\section*{Two orbitals, three peaks: the bimodal spacing distribution}

\textbf{Model.} A silicon MOSFET dot of side $L=$ 200 nm is represented by two spatial orbitals with energies $\varepsilon_1<\varepsilon_2$. Each holds two electrons of opposite spin. The premises are:
\begin{itemize}
\item One valley state per orbital, no Zeeman energy and no spin--orbit coupling.
\item A constant total capacitance $C$ and a constant gate lever arm $\alpha$; the orbital energies stay fixed during the gate sweep.
\item Temperature, bias and tunnel coupling tend to zero, so a conductance peak lies where the ground states with $N-1$ and $N$ electrons are degenerate.
\end{itemize}
Here $e>0$, and the Fermi level of the leads is the zero of energy. With gate voltage $V$, the ground-state energy is
\begin{equation}
E(N)=\sum_{j=1}^{N}\varepsilon_{\lceil j/2\rceil}+\frac{N^2e^2}{2C}-Ne\alpha V .
\end{equation}

\textbf{Peaks.} The condition $E(N)=E(N-1)$ gives
\begin{equation}
e\alpha V_N=\varepsilon_{\lceil N/2\rceil}+\left(N-\tfrac12\right)\frac{e^2}{C}.
\end{equation}
Define the spacing in energy units as $\Delta_N=e\alpha(V_{N+1}-V_N)$. The first three peaks give two spacings:
\begin{equation}
\Delta_1=\frac{e^2}{C},\qquad
\Delta_2=\frac{e^2}{C}+S,\qquad S=\varepsilon_2-\varepsilon_1 .
\end{equation}
The second electron enters the orbital of the first and pays the charging energy alone. The third must also pay the orbital spacing. These two spacings form one filling cycle, and each is given weight $1/2$.

\textbf{Random orbitals.} Let $\varepsilon_{1,2}$ be the eigenvalues of
\begin{equation}
H=\begin{pmatrix}a&b-ic\\ b+ic&d\end{pmatrix},\qquad
\text{weight}\propto \exp\left(-\frac{\mathrm{Tr}\,H^2}{2\sigma^2}\right).
\end{equation}
With time-reversal symmetry $c=0$ (GOE, $\beta=1$). With the symmetry broken by an orbital magnetic flux, $c$ is free (GUE, $\beta=2$). The characteristic polynomial gives
\begin{equation}
S^2=(a-d)^2+(2b)^2+(2c)^2 .
\end{equation}
Since $\mathrm{Tr}\,H^2=a^2+d^2+2b^2+2c^2$, the variables $a-d$, $2b$ and, for $\beta=2$, $2c$ are independent Gaussians with mean zero and variance $2\sigma^2$. Thus $S$ is the length of a Gaussian vector with $\beta+1$ components. Integration over its directions gives a density proportional to $S^\beta e^{-S^2/4\sigma^2}$, with
\begin{equation}
\langle S\rangle=
\begin{cases}\sqrt{\pi}\,\sigma,&\beta=1\\ 4\sigma/\sqrt{\pi},&\beta=2\end{cases}
\qquad
\langle S^2\rangle=2(\beta+1)\sigma^2 .
\end{equation}
Let $\delta=\langle S\rangle$ be the mean spacing of the spin-degenerate orbitals. The density of $s=S/\delta$ is then the Wigner surmise, derived here for the $2\times2$ matrix:
\begin{equation}
p_1(s)=\frac{\pi}{2}\,s\,e^{-\pi s^2/4},\qquad
p_2(s)=\frac{32}{\pi^2}\,s^2e^{-4s^2/\pi}.
\end{equation}
Both have unit mean. Their second moments are
\begin{equation}
\langle s^2\rangle_1=\frac4\pi,\qquad \langle s^2\rangle_2=\frac{3\pi}{8}.
\end{equation}

\textbf{Result.} Let $x=(\Delta_N-e^2/C)/\delta$, and write $\delta_{\rm D}$ for the Dirac delta function, with its whole weight counted at $x=0$. Averaging over the two spacings and the ensemble gives, for $x\ge0$,
\begin{equation}
P_\beta(x)=\tfrac12\,\delta_{\rm D}(x)+\tfrac12\,p_\beta(x).
\end{equation}
The continuous part vanishes at $x=0$ and peaks at $x=\sqrt{2/\pi}$ (GOE) or $x=\sqrt{\pi}/2$ (GUE). Together with the delta function this makes the distribution bimodal. The moments are
\begin{equation}
\langle x\rangle=\frac12,\qquad
\mathrm{var}\,x=\frac{\langle s^2\rangle_\beta}{2}-\frac14
=\frac{\langle s^2\rangle_\beta-1}{2}+\frac14 .
\end{equation}
In the last form the first term comes from the fluctuation of $S$ and the term $1/4$ from the alternation between the two spacings. Therefore
\begin{equation}
\mathrm{rms}(\Delta_N)=
\begin{cases}
\delta\sqrt{2/\pi-1/4},&\text{GOE}\\
\delta\sqrt{3\pi/16-1/4},&\text{GUE.}
\end{cases}
\end{equation}

The GUE curve starts out below the GOE curve near $x=0$, then reaches a higher maximum at larger $x$. Both curves show the continuous part $\tfrac12\,p_\beta(x)$ of the distribution, with equal weights for the two spacings. The vertical line marks only the position of the delta function, which carries the other half of the weight.

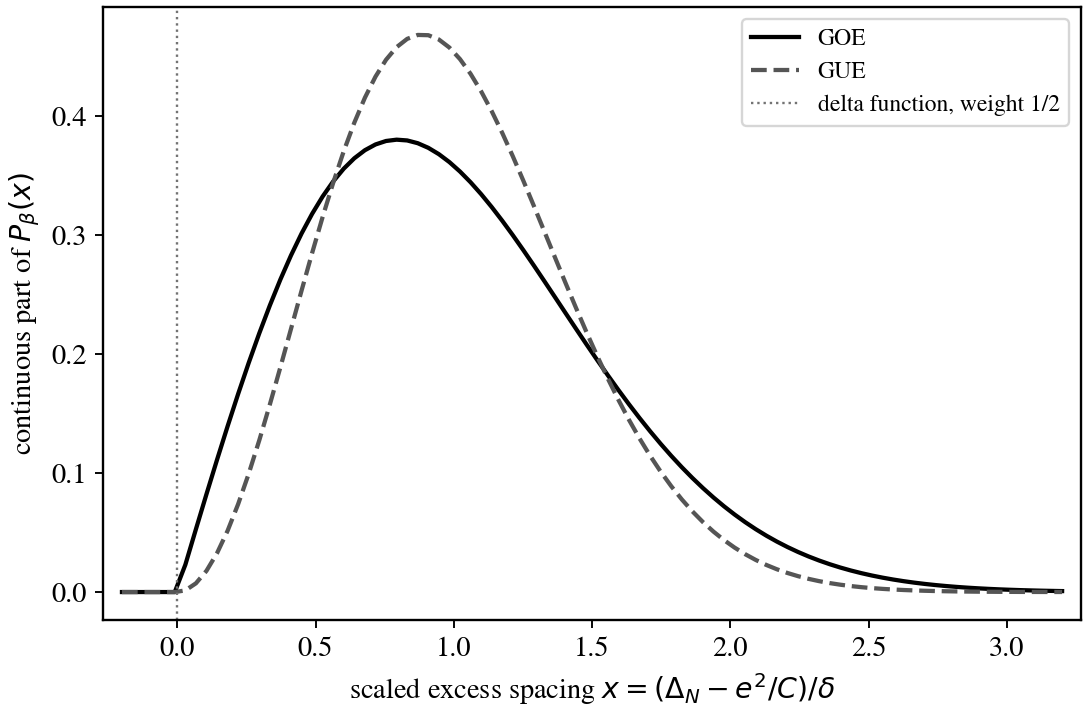

\textbf{Energy scale.} Take an assumed effective mass $m^*=$ 0.19 $m_e$ and a parabolic band in two dimensions. Counting plane-wave states in the area $L^2$, for one spin and one valley, gives
\begin{equation}
\mathcal N(\varepsilon)=\frac{L^2}{4\pi^2}\,\pi k^2=\frac{m^*L^2\varepsilon}{2\pi\hbar^2},
\qquad
\delta=\left(\frac{d\mathcal N}{d\varepsilon}\right)^{-1}=\frac{2\pi\hbar^2}{m^*L^2}.
\end{equation}
The model dot has $\delta=$ 0.0630 meV; this value fixes $\sigma$ in each ensemble.

\begin{center}
\begin{tabular}{lcc}
 & GOE & GUE\\ \hline
$\langle s^2\rangle$ & 1.27 & 1.18\\
maximum of $p_\beta$ at $s$ & 0.798 & 0.886\\
$\mathrm{rms}(\Delta_N)/\delta$ & 0.622 & 0.582\\
$\mathrm{rms}(\Delta_N)$ (meV) & 0.0392 & 0.0367
\end{tabular}
\end{center}

The mean excess over $e^2/C$ is $\delta/2=$ 0.0315 meV in both ensembles.

\textbf{One realisation.} Take an assumed charging energy $e^2/C=$ 2 meV, an assumed lever arm $\alpha=$ 0.1, and a GOE matrix with assumed entries $a=$ 0.03 meV, $d=$ 0.09 meV, $b=$ 0.04 meV. Then
\begin{equation}
\varepsilon_{1,2}=\frac{a+d}{2}\mp\frac12\sqrt{(a-d)^2+4b^2}
\end{equation}
gives $\varepsilon_1=$ 0.01 meV, $\varepsilon_2=$ 0.11 meV and $S=$ 0.10 meV.

\begin{center}
\begin{tabular}{ccc}
$N$ & $e\alpha V_N$ (meV) & $V_{N+1}-V_N$ (mV)\\ \hline
1 & 1.01 & 20.0\\
2 & 3.01 & 21.0\\
3 & 5.11 & --
\end{tabular}
\end{center}

The two spacings contribute $x=0$ and $x=S/\delta=$ 1.59 to the distribution.

\textbf{Comparison with many levels.} For a long sequence of orbitals, the peak formula gives
\begin{equation}
\Delta_N-\frac{e^2}{C}=
\begin{cases}0,&N\ \text{odd}\\
\varepsilon_{N/2+1}-\varepsilon_{N/2},&N\ \text{even.}\end{cases}
\end{equation}
If odd and even $N$ are sampled equally, and each neighbour spacing has mean $\delta$ and scaled density $p_\beta$, the distribution is again $P_\beta$. The Wigner surmise is a premise in this general statement; in the two-orbital model it follows from the Gaussian matrix.

The sampling rule matters. Filling $M$ orbitals completely gives $2M-1$ spacings, of which $M-1$ contain an orbital spacing. With their fraction $w$,
\begin{equation}
w=\frac{M-1}{2M-1},\qquad
\langle x\rangle=w,\qquad
\mathrm{var}\,x=w\langle s^2\rangle_\beta-w^2 .
\end{equation}
For $M=2$ the fourth peak adds another spacing $e^2/C$. Then $w=1/3$, and the GOE rms is 0.560 $\delta$. As $M\to\infty$, $w\to1/2$ and the result of the single filling cycle returns.

The weight also records the degeneracy. If each orbital had four degenerate spin--valley states, one filling cycle would contain three spacings $e^2/C$ and one enlarged by an orbital spacing, so $w=1/4$. The equal weights of $P_\beta$ therefore rest on the twofold degeneracy assumed at the start.